An electron in the 2s state of a one-electron ion can reach 1s by emitting one photon or two. The one-photon rate here comes from the Dirac equation with a point nucleus; the two-photon rate is the rough law $8Z^6\ \mathrm{s^{-1}}$. To leading order the one-photon rate grows as $Z^{10}$, so the ratio of the two should grow as $Z^4$: a factor of 16 whenever $Z$ doubles. Panel (b) lets you test this.

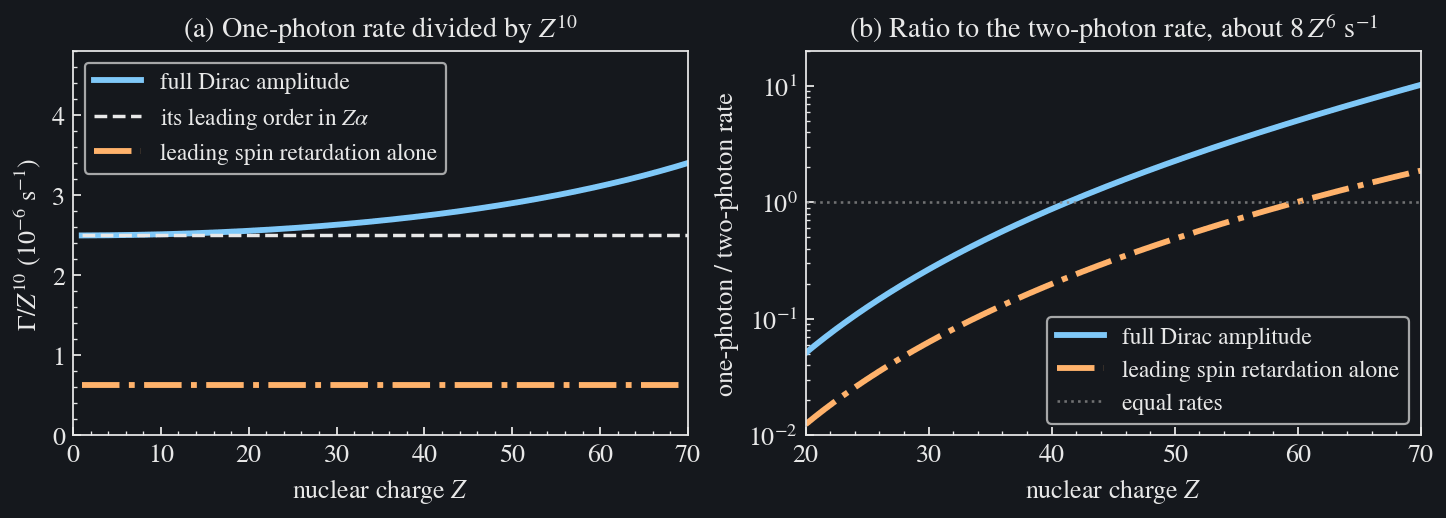

Read from panel (b), to roughly 10%:

| Curve | $Z$ doubles | Ratio before | Ratio after | Growth |
|---|---|---|---|---|
| orange | 35 → 70 | 0.12 | 1.9 | 16 |
| blue | 20 → 40 | 0.05 | 0.9 | 18 |
| blue | 35 → 70 | 0.5 | 10 | 20 |

The orange curve, which keeps only one leading-order piece of the amplitude, obeys the law. The full blue result seems to outrun it, but on a logarithmic axis 18 is barely distinguishable from 16.

Panel (a) decides, because there $Z^{10}$ is divided out and the axis is linear. The blue curve rises from about 2.55 at $Z=20$ to 2.75 at $Z=40$, a factor of 1.08, so the growth is $16\times1.08\approx17$. Take the same two heights at $Z=35$ and $Z=70$, and their quotient times 16 gives you the last row. The excess is therefore relativistic, and it increases with $Z$. All of it comes from the one-photon rate, because the rough $Z^6$ law leaves out the two-photon rate's own relativistic corrections.

Towards small $Z$ the blue curve settles onto the dashed line, so there the plain law can be carried beyond the left edge of panel (b). For neon, $Z=10$, halve the charge from 20: $0.05/16\approx0.003$, or about one single-photon decay per 300 two-photon decays.

Now do hydrogen: divide 0.05 by $20^4$, then multiply by $8\ \mathrm{s^{-1}}$. The rate you get should match the height at which the blue curve starts in panel (a).